# Pressure burst from resist outgassing during implantation

**Conventions.** The beam is switched on at $t=0$. $P(t)$ is the excess of the chamber pressure over its steady value without beam. $V$ is the chamber volume, $S$ the pumping speed (gas volume removed per unit time), and $u=S/V$. The gas is ideal, uniformly mixed and at constant temperature $T$, and $S$ is constant.

## Problem 1: The gas balance

At $t=0$ the resist holds $N_0$ releasable gas molecules. Under constant beam current each has the same probability $k$ per unit time of being released. A constant background gas load is also present. Derive the equation for $P(t)$.

**Solution.** The remaining stock obeys $\dot N=-kN$, so $N=N_0e^{-kt}$. The release rate is

$$Q(t)=kN=Q_0e^{-kt},\qquad Q_0=kN_0 .$$

Let $P_b$ be the steady pressure without beam and $Q_b$ the background load. The chamber contains $(P_b+P)V/(k_BT)$ molecules, and the pump removes $S(P_b+P)/(k_BT)$ per unit time. Hence

$$\frac{V}{k_BT}\frac{dP}{dt}=Q_b+Q_0e^{-kt}-\frac{S(P_b+P)}{k_BT}.$$

Steadiness without beam requires $Q_b=SP_b/(k_BT)$, so the background terms cancel:

$$\frac{dP}{dt}+uP=q\,e^{-kt},\qquad q=\frac{Q_0k_BT}{V},\qquad P(0)=0 .$$

## Problem 2: The pressure transient

Solve this equation for $u\neq k$, and then for $u=k$.

**Solution.** Multiplication by $e^{ut}$ turns the left side into a total derivative:

$$\frac{d}{dt}\left(Pe^{ut}\right)=q\,e^{(u-k)t}.$$

Integration from $0$ to $t$ with $P(0)=0$ gives $Pe^{ut}=q\,[e^{(u-k)t}-1]/(u-k)$, so

$$\boxed{P(t)=\frac{Q_0k_BT}{V(u-k)}\left[e^{-kt}-e^{-ut}\right]}$$

The bracket has the same sign as $u-k$ for $t>0$, so $P$ is positive in both cases $u>k$ and $u<k$.

For $u=k$ the right side of the total derivative is the constant $q$. Then $P(t)=q\,t\,e^{-kt}$, which is also the limit of the boxed formula as $u\to k$.

## Problem 3: Time and height of the peak

Show that the transient has a single maximum, and find its time $t_p$ and height $P_p$.

**Solution.** For $u\neq k$, differentiation gives

$$\frac{dP}{dt}=q\,e^{-ut}\,g(t),\qquad g(t)=\frac{u-k\,e^{(u-k)t}}{u-k}.$$

Here $g(0)=1$ and $g'(t)=-k\,e^{(u-k)t}<0$. The function $g$ therefore decreases strictly, and it vanishes where $e^{(u-k)t}=u/k$:

$$\boxed{t_p=\frac{\ln(u/k)}{u-k}}$$

This time is positive for either sign of $u-k$. The pressure rises before $t_p$ and falls after it, so $t_p$ is the single maximum.

At the peak $dP/dt=0$, and the gas balance reduces to $uP_p=q\,e^{-kt_p}$. With $q/u=Q_0k_BT/S$ and $e^{-kt_p}=(k/u)^{k/(u-k)}$,

$$P_p=\frac{Q_0k_BT}{S}\left(\frac{k}{u}\right)^{k/(u-k)} .$$

For $u=k$, the derivative $q(1-kt)e^{-kt}$ gives $t_p=1/k$ and $P_p=q/(ek)$, where $e$ is the base of natural logarithms.

## Problem 4: The area under the burst

Find $A=\int_0^\infty P\,dt$ from the gas balance.

**Solution.** Integrate the gas balance over all $t>0$. The term $dP/dt$ contributes $P(\infty)-P(0)=0$, which leaves $uA=q/k$. Therefore

$$A=\frac{Q_0k_BT}{kS}=\frac{N_0k_BT}{S}.$$

The area depends on the released stock, the temperature and the pumping speed. The volume $V$ affects the shape of the burst but not its area.

## Problem 5: Ions missed by the dose counter

Singly charged ions cross a path of length $L$ through the chamber gas before they reach the wafer plane. An ion is neutralised by electron capture from a released molecule with constant cross section $\sigma$, and neutrals do not become charged again. The incoming beam is constant. The counter registers ions and not neutrals, and it reads $J$ ions per second when $P=0$. Find its reading during the burst and bound the total missing count.

**Solution.** The released gas has number density $n=P/(k_BT)$. Capture from it removes a fraction $n\sigma\,dx$ of the ions in each length $dx$. This multiplies the transmitted ion current by $e^{-n\sigma L}$, while the background gas contributes a constant factor already contained in $J$. The reading is $J\,e^{-\sigma LP/(k_BT)}$, and the missing count is $J\tau$ with

$$\tau=\int_0^\infty\left[1-e^{-\sigma LP(t)/(k_BT)}\right]dt .$$

Since $1-e^{-x}\le x$ for $x\ge0$, the area from Problem 4 gives

$$\tau\le\frac{\sigma L}{k_BT}\,A=\frac{\sigma LN_0}{S}.$$

The time $\tau$ expresses the missing count as seconds of undisturbed beam.

## Problem 6: Pre-baked resist with reduced initial gas release

A model chamber has $V=$ 0.5 m³, $S=$ 2 m³/s, $T=$ 300 K and $L=$ 1 m. For the unbaked resist take the assumed values $Q_0=$ 10¹⁸ s⁻¹ and $k=$ 0.05 s⁻¹. The pre-bake multiplies $Q_0$ by an assumed factor $f=$ 0.4 and leaves $k$ unchanged. The capture cross section is assumed to be $\sigma=$ 10⁻¹⁵ cm². An interlock holds the beam when the excess pressure exceeds $P_{\text{lim}}=$ 10⁻³ Pa.

(a) Find the peak time and both peak pressures for a beam that stays on.

(b) Decide whether each resist trips the interlock, and find the largest permitted $f$.

(c) Compare the missing counts, with the interlock disabled so that the beam stays on.

**Solution.**

**(a)** The pumping rate is $u=S/V=$ 4 s⁻¹. The peak time contains $u$ and $k$ but not $Q_0$, so both resists peak at $t_p=$ 1.11 s.

The pressure is proportional to $Q_0$ at every instant. The pre-bake therefore multiplies the whole curve by $f$, and the formula of Problem 3 gives

- unbaked: $P_p=$ 0.00196 Pa;
- pre-baked: $fP_p=$ 7.84 × 10⁻⁴ Pa.

Because $N_0=Q_0/k$, the releasable stock falls by the same factor, from 2.00 × 10¹⁹ to 8.00 × 10¹⁸ molecules.

**(b)** The unbaked peak lies above $P_{\text{lim}}$, so this resist trips the interlock. Its pressure first reaches the limit at 0.166 s. If the beam stayed on, the pressure would fall back through the limit at 14.8 s. These times are the two roots of $P(t)=P_{\text{lim}}$, one on each side of the peak.

The excess pressure $P(t)$ is plotted for both resists against time on a logarithmic axis, with the beam kept on and with $V=$ 0.5 m³, $S=$ 2 m³/s, $T=$ 300 K and $k=$ 0.05 s⁻¹; the unbaked resist has $Q_0=$ 10¹⁸ s⁻¹ and the pre-baked one 0.4 times this value. Both curves peak at the same time $t_p$, but only the unbaked one crosses $P_{\text{lim}}$, first during the fast rise and again during the slow decay.

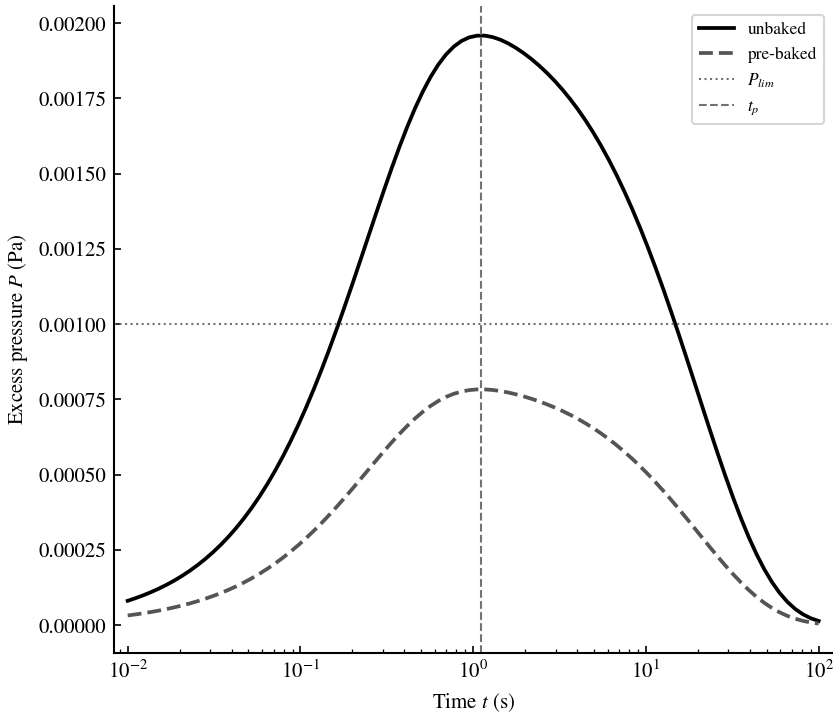

The pre-baked peak lies below $P_{\text{lim}}$, so this resist does not trip the interlock. The condition $fP_p\le P_{\text{lim}}$ gives the largest permitted factor

$$f_{\max}=\frac{P_{\text{lim}}}{P_p},$$

which equals 0.510 here.

**(c)** Inserting the two transients into the results of Problem 5 gives:

| Quantity | Unbaked | Pre-baked |
|---|---:|---:|
| Drop of counter reading at the peak (%) | 4.62 | 1.87 |
| Missing count $\tau$ (s of beam) | 0.988 | 0.398 |
| Upper bound $\sigma LN_0/S$ (s of beam) | 1 | 0.400 |

The bound is multiplied by $f$. The missing count obeys an inequality instead: $1-e^{-x}$ is concave and vanishes at $x=0$, so $1-e^{-fx}\ge f(1-e^{-x})$ for $0\le f\le1$, and hence $\tau_{\text{baked}}\ge f\,\tau_{\text{unbaked}}$.

**Result.** With $k$, $S$, $V$ and $T$ unchanged, reducing the initial gas release lowers the pressure burst in proportion and leaves its peak time unchanged. In the model chamber, the reduction to $f=$ 0.4 keeps the excess pressure below the interlock limit and decreases the number of ions missed by the dose counter.